# Fast boron source facing a silicon wafer: how wide is the badly doped rim, and what sets it?

**Question.** I stack boron source wafers and silicon wafers alternately, with hydrogen injected into the carrier gas. Each silicon face looks at one source face across a gap of 2 mm, and the wafers have a radius of 50 mm. I want to treat the hydrogen injection as giving the source a fast exchange velocity $k_s$. The silicon takes up vapour with velocity $k_w$, and the vapour concentration at the wafer edge is $c_e$, which differs from the value deep in the gap.

I have a formula with $I_0(r/\lambda)$ in it and the rule that the edge disturbance lives in a rim of width $\lambda$. How does this scale with each parameter? Where are the crossovers? Does the rim shrink without limit as $k_s$ grows? I need the uptake to be within 2 % of its plateau.

---

**Short answer.** The radial shape depends on one number, $\Lambda=R/\lambda$, as long as exchange is slow compared with diffusion *across* the gap. The length $\lambda$ is an e-folding length, so the rim for a given tolerance is $\lambda$ times a logarithm. The rim does not shrink without limit: for very large $k_s$ the decay length stops at a value proportional to the gap.

## The model and its conventions

Let $r$ be the radius and $z$ the height in the gap, with the source at $z=0$ and silicon at $z=L$. I take a steady, axisymmetric, isothermal state with no gas flow inside the gap, a constant vapour diffusivity $D_g$ and linear surface kinetics:

- flux from the source into the gap: $k_s(c_{eq}-c)$,
- flux from the gap into silicon: $k_w c$,
- at the edge $r=R$: $c=c_e$.

Here $c_{eq}$ is the concentration at which the source has no net emission. "Uptake" means the flux $k_w c$ at the silicon face.

Integrate the diffusion equation over $z$. If $c$ varies little across the gap, both face values can be replaced by the mean $c(r)$, and

$$D_gL\,\frac1r\frac{d}{dr}\left(r\frac{dc}{dr}\right)+k_s(c_{eq}-c)-k_wc=0 .$$

The constant solution is the plateau $c_p$. The deviation $c-c_p$ obeys the modified Bessel equation of order zero, and regularity at $r=0$ leaves $I_0$. Hence

$$c(r)=c_p+(c_e-c_p)\frac{I_0(r/\lambda)}{I_0(R/\lambda)},\qquad c_p=\frac{k_sc_{eq}}{k_s+k_w},\qquad \lambda=\sqrt{\frac{D_gL}{k_s+k_w}} .$$

## Dimensional analysis

The quantities are $c,c_e,c_{eq},r,R,L,D_g,k_s,k_w$: nine, built from three dimensions (amount, length, time). That leaves six groups:

$$\frac{c}{c_{eq}},\quad \frac{c_e}{c_{eq}},\quad \rho=\frac rR,\quad \frac LR,\quad s=\frac{k_sL}{D_g},\quad w=\frac{k_wL}{D_g}.$$

The numbers $s$ and $w$ compare surface exchange with diffusion across the gap. The averaged equation joins the groups further. With $u=(c-c_p)/(c_e-c_p)$,

$$u=\frac{I_0(\Lambda\rho)}{I_0(\Lambda)},\qquad \Lambda=\frac R\lambda=\frac RL\sqrt{s+w}.$$

Since $\lambda/L=1/\sqrt{s+w}$, the premise $s+w\ll1$ is the same as $\lambda\gg L$.

## Small and large $\Lambda$

**Small $\Lambda$: the edge controls the whole wafer.** Insert $I_0(x)=1+x^2/4+x^4/64+\dots$ and divide:

$$u=1-\frac{\Lambda^2}{4}(1-\rho^2)+\frac{\Lambda^4}{64}(1-\rho^2)(3-\rho^2)+O(\Lambda^6).$$

To leading correction the concentration is a parabola,

$$c\simeq c_e-(c_e-c_p)\frac{(k_s+k_w)(R^2-r^2)}{4D_gL}.$$

This is the regime of small $R$, or of large $D_g$ with the other parameters fixed.

**Large $\Lambda$: plateau plus rim.** Let $\xi=(R-r)/\lambda$ be the distance from the edge in units of $\lambda$. With $I_0(x)\simeq e^x(2\pi x)^{-1/2}[1+1/(8x)]$ and $\xi$ fixed,

$$u=e^{-\xi}\left[1+\frac{\xi}{2\Lambda}+O(\Lambda^{-2})\right].$$

The correction is positive because the circular edge focuses the disturbance inward. At the centre

$$u(0)=\frac1{I_0(\Lambda)}\simeq\sqrt{2\pi\Lambda}\,e^{-\Lambda}\left(1-\frac1{8\Lambda}\right).$$

**Crossover.** The area average of $u$ measures how much of the edge disturbance reaches the total uptake. From $\int xI_0\,dx=xI_1$,

$$\langle u\rangle=\frac{2I_1(\Lambda)}{\Lambda I_0(\Lambda)}\simeq
\begin{cases}1-\Lambda^2/8,&\Lambda\ll1\\[2pt] 2/\Lambda-1/\Lambda^2,&\Lambda\gg1.\end{cases}$$

The leading forms $1$ and $2/\Lambda$ meet at $\Lambda=2$, so the crossover lies at $\lambda=R/2$. There $\langle u\rangle$ is 0.698. A second marker, the point where half the edge disturbance survives at the centre, is $\Lambda=$ 1.81.

## From $\lambda$ to a usable rim width

Define the relative edge disturbance $\delta=|c_e-c_p|/c_p$ and the tolerance $\varepsilon<\delta$. The rim ends where $\delta u=\varepsilon$. Taking the logarithm of the large-$\Lambda$ form gives

$$\xi=\ln\frac\delta\varepsilon+\ln\left(1+\frac{\xi}{2\Lambda}\right),$$

and therefore

$$R-r_\varepsilon\simeq\lambda\ln\frac{\delta}{\varepsilon}\left(1+\frac1{2\Lambda}\right).$$

So "a rim of width $\lambda$" describes the scale of the decay. The rejected width also contains the logarithm of your specification.

## The two exchange velocities and the edge concentration

The plateau and $\lambda$ share the crossover $k_s=k_w$:

| Regime | $c_p/c_{eq}$ | plateau uptake $k_wc_p$ | $\lambda$ |
|---|---|---|---|
| $k_s\ll k_w$ | $(k_s/k_w)(1-k_s/k_w)$ | $k_sc_{eq}(1-k_s/k_w)$ | $\sqrt{D_gL/k_w}\,[1-k_s/(2k_w)]$ |
| $k_s\gg k_w$ | $1-k_w/k_s$ | $k_wc_{eq}(1-k_w/k_s)$ | $\sqrt{D_gL/k_s}\,[1-k_w/(2k_s)]$ |

In the first row the source limits the uptake, in the second the silicon surface does. The logarithmic sensitivities are

$$\frac{\partial\ln c_p}{\partial\ln k_s}=\frac{k_w}{k_s+k_w},\qquad
\frac{\partial\ln\lambda}{\partial\ln k_s}=-\frac{k_s}{2(k_s+k_w)} .$$

A fast source therefore makes the plateau insensitive to $k_s$, while the sensitivity of $\lambda$ tends to $-1/2$.

The edge concentration enters linearly and sets the sign. For $c_e<c_p$ the rim is underdoped in the sense of uptake, for $c_e>c_p$ it is overdoped. The disturbance vanishes at every radius when $c_e=c_p$, that is at

$$k_s=k_w\frac{c_e}{c_{eq}-c_e}\qquad(c_e<c_{eq}).$$

## What happens when the source is *very* fast

The averaged $\lambda$ goes to zero as $k_s\to\infty$, but $s+w\ll1$ fails on the way. So return to the full equation in $r$ and $z$.

**Plateau.** Far from the edge the flux is the same at the source, across the gap and at the silicon. The three resistances $1/k_s$, $L/D_g$ and $1/k_w$ add, and the concentration at the silicon face is

$$c_w=\frac{s\,c_{eq}}{s+w+sw}=\frac{c_p}{1+sw/(s+w)}.$$

For $s\to\infty$ this is $c_{eq}/(1+w)$, which has dropped to half of $c_{eq}$ at $w=1$, or $L=D_g/k_w$.

**Decay length.** A disturbance of the form $I_0(qr/L)\,Z(z/L)$ satisfies the diffusion equation if $Z''=-q^2Z$. The surface conditions are $Z'(0)=sZ(0)$ and $-Z'(1)=wZ(1)$. The first gives $Z(\zeta)=\cos q\zeta+(s/q)\sin q\zeta$, and the second then requires

$$(q^2-sw)\sin q=(s+w)\,q\cos q .$$

Divide by $(s+w)q\sin q$. The cotangent falls from $+\infty$ to $-\infty$ on each interval between multiples of $\pi$, while the other side rises with $q$, so each interval holds one root. The smallest root $q_1$ lies between 0 and $\pi$ and gives the longest decay length, $\lambda_1=L/q_1$.

*Slow exchange, $s,w\ll1$.* Expanding sine and cosine to second order in $s$ and $w$,

$$q_1^2=s+w-\frac{s^2-sw+w^2}{3}+\dots,\qquad
\lambda_1=\lambda\left[1+\frac{s^2-sw+w^2}{6(s+w)}+\dots\right].$$

This recovers the averaged $\lambda$. For $w\ll s$ the correction is $s/6$.

*Fast source, slow uptake, $s\gg1$ and $w\ll1$.* Put $q_1=\pi/2+\eta$ and keep first order in $1/s$ and $w$. Then $\eta=-\pi/(2s)+2w/\pi$, and

$$\lambda_1=\frac{2L}{\pi}\left(1+\frac1s-\frac{4w}{\pi^2}+\dots\right).$$

*Both fast, $s,w\gg1$.* This is also the limit $D_g\to0$. Near $q_1=\pi$,

$$\lambda_1=\frac L\pi\left(1+\frac1s+\frac1w+\dots\right).$$

For $w\ll1$ the slow-exchange form $L/\sqrt s$ meets the floor $2L/\pi$ at $s=\pi^2/4$:

$$k_s^\times=\frac{\pi^2D_g}{4L}.$$

For $k_w\ll k_s\ll k_s^\times$ a faster source shortens the decay length as $k_s^{-1/2}$, and $\lambda_1\propto\sqrt L$. For $k_s\gg k_s^\times$ and $w\ll1$ the decay length tends to $2L/\pi$, so that $\lambda_1\propto L$.

**The rim at the floor.** Take $k_s\to\infty$, $k_w\to0$ and $R\gg L$, so that the edge is effectively straight. With $y=R-r$, expand the uniform edge disturbance in $\sin[(n+\tfrac12)\pi z/L]$. The coefficients are $4/[(2n+1)\pi]$, and at the silicon face the series sums to

$$\frac{c_{eq}-c}{c_{eq}-c_e}=\frac4\pi\sum_{n\ge0}\frac{(-1)^n}{2n+1}e^{-(2n+1)\pi y/2L}=\frac4\pi\arctan e^{-\pi y/2L}.$$

For $c_e<c_{eq}$, with $\delta_\infty=1-c_e/c_{eq}$, the rim width in this limit is

$$y_\varepsilon=-\frac{2L}{\pi}\ln\tan\frac{\pi\varepsilon}{4\delta_\infty}.$$

## Numbers for your stack

Your radius, gap and tolerance are as you gave them. The rest are assumed model parameters: $D_g=$ 2 cm²/s, $k_w=$ 0.1 cm/s, $c_e/c_{eq}=$ 0.5, and a fast source with $k_s=$ 2 cm/s. Hydrogen injection enters through this assumed $k_s$. The results belong to this model, not to a particular source product.

| Quantity | Value |
|---|---|
| $s=k_sL/D_g$ | 0.200 |
| $w=k_wL/D_g$ | 0.0100 |
| $c_p/c_{eq}$ | 0.952 |
| $\lambda$ (averaged) | 4.36 mm |
| $\Lambda=R/\lambda$ | 11.5 |
| $\delta$ | 47.5 % |
| loss of mean uptake, $\delta\langle u\rangle$ | 7.92 % |
| sensitivity $\partial\ln c_p/\partial\ln k_s$ | 0.0476 |

Solving $\delta u=\varepsilon$ with the full Bessel profile puts the end of the rim at 14.6 mm from the edge. The formula with its leading correction gives 14.4 mm, and the bare $\lambda\ln(\delta/\varepsilon)$ gives 13.8 mm. The rejected rim is thus more than three times $\lambda$.

Now vary the assumed $k_s$ and keep everything else:

| $k_s$ (cm/s) | $s$ | $c_p/c_{eq}$ | averaged $\lambda$ (mm) | full $\lambda_1$ (mm) |
|---|---|---|---|---|
| 0.02 | 0.00200 | 0.167 | 18.3 | 18.3 |
| 0.2 | 0.0200 | 0.667 | 11.5 | 11.6 |
| 2 | 0.200 | 0.952 | 4.36 | 4.50 |
| 20 | 2 | 0.995 | 1.41 | 1.85 |
| 200 | 20 | 1.00 | 0.447 | 1.33 |

Reading the table against the crossovers:

- **Edge sign.** $c_p=c_e$ occurs at $k_s=$ 0.100 cm/s. The first row has an overdoped rim, and the later rows have an underdoped one.
- **Edge control.** As $k_s\to0$, silicon uptake alone gives $\Lambda=$ 2.50. This exceeds 2, and raising $k_s$ raises $\Lambda$, so this stack is on the rim side of that crossover for every $k_s$ in the averaged model.
- **Gap diffusion.** $k_s^\times=$ 24.7 cm/s. The chosen source is below a tenth of this, so the averaged formula applies with the derived correction.
- **Floor.** $2L/\pi=$ 1.27 mm. In the last row the averaged $\lambda$ has fallen below this floor, while the full $\lambda_1$ remains above it.

The source exchange velocity $k_s$ is varied in the plot of the two decay lengths, with $L=$ 2 mm, $D_g=$ 2 cm²/s and $k_w=$ 0.1 cm/s held fixed. For a slow source the curves coincide. Towards $k_s^\times$ they separate, and beyond it the averaged $\lambda$ keeps falling through the floor while the full $\lambda_1$ levels off just above it.

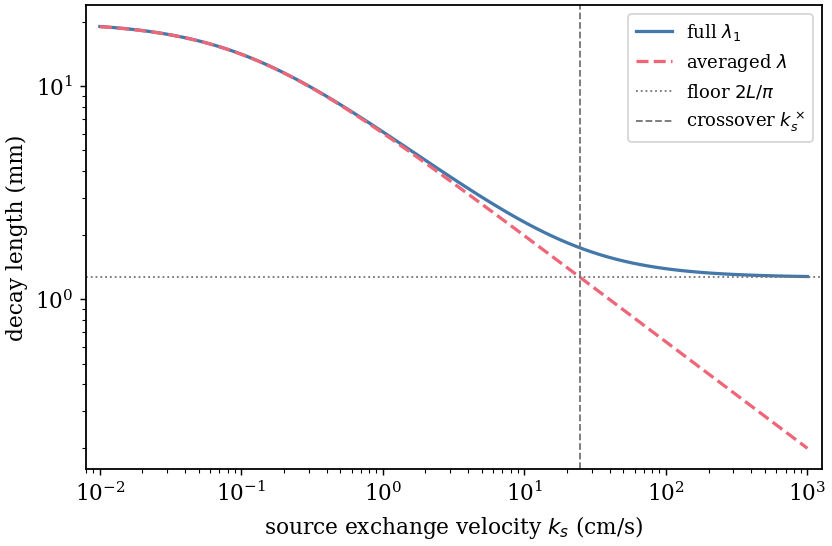

In the limit $k_s\to\infty$, $k_w\to0$, the rim for your tolerance is still 4.41 mm wide, which is narrower than at the assumed $k_s=$ 2 cm/s. By the formula for $y_\varepsilon$, what narrows it further in this limit is a smaller gap or a $c_e$ nearer to the plateau $c_{eq}$.